# Timing carriers by counting them

A museum admits 2 visitors a minute, and 60 are inside at any moment. If these numbers stay steady, the average visit lasts 30 minutes, though nobody has been timed. The same rule holds for charge carriers crossing a transistor:

$$\tau=\frac{N}{J},$$

where $N$ is the number of carriers present, $J$ the net number passing through per femtosecond, and $\tau$ the average time spent inside per carrier delivered. Dividing the length $L$ by $\tau$ gives a velocity, $LJ/N$. This is the vertical axis below, for a simulated model semiconductor with a uniform force on the carriers.

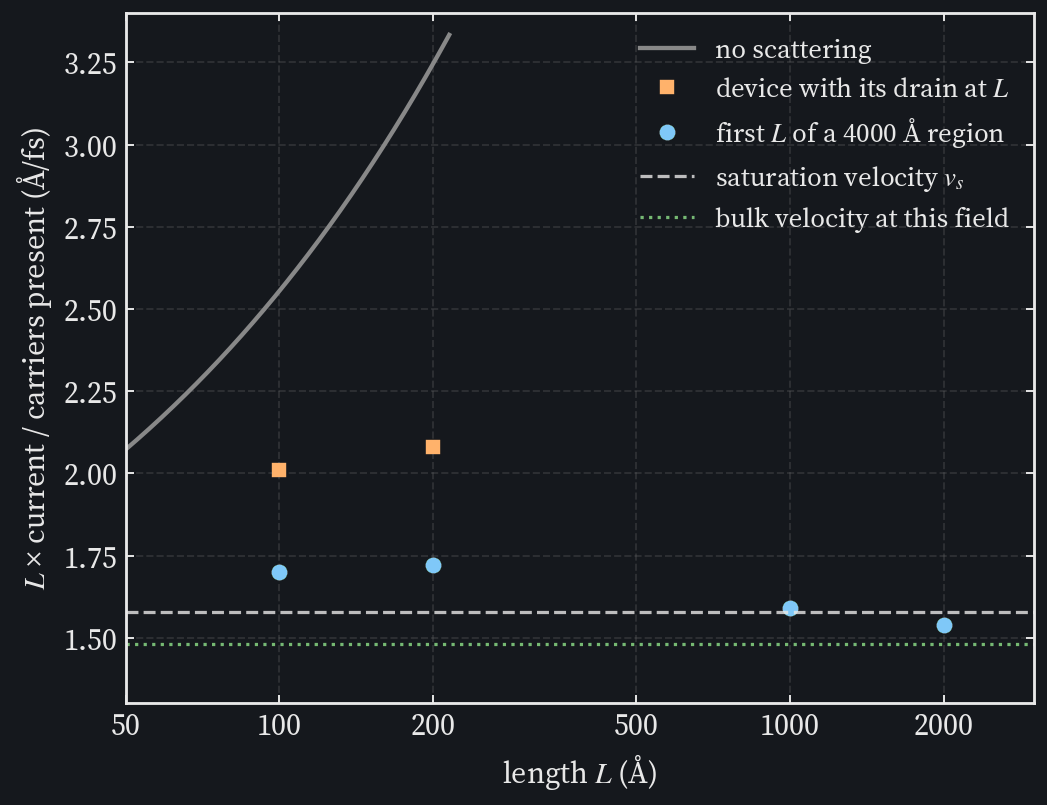

Find the orange square at $L=100$ Å. Here a drain removes every carrier that arrives. Divide 100 Å by the height of the square: the crossing takes about 50 fs. A count and a current have done the work of a stopwatch.

Now drop straight down to the blue circle. It describes the same first 100 Å, with the same force and the same supply of carriers, but the material continues beyond. The division now gives about 59 fs.

Which has changed, the current or the count? In the simulation the current is only about 1% smaller for the circle than for the square. Nearly all of the drop from square to circle must therefore come from $N$: the same stretch holds roughly 17% more carriers.

The extra ones are carriers that had already left. Without a drain at 100 Å, a collision further on can send a carrier back across that line. The force turns it round again, and it crosses the line once more. Such a loop adds nothing to the net current, since each step back cancels a step forward, but the carrier is counted for as long as it is back inside. An ammeter would hardly tell the two cases apart; a measurement of the stored charge would.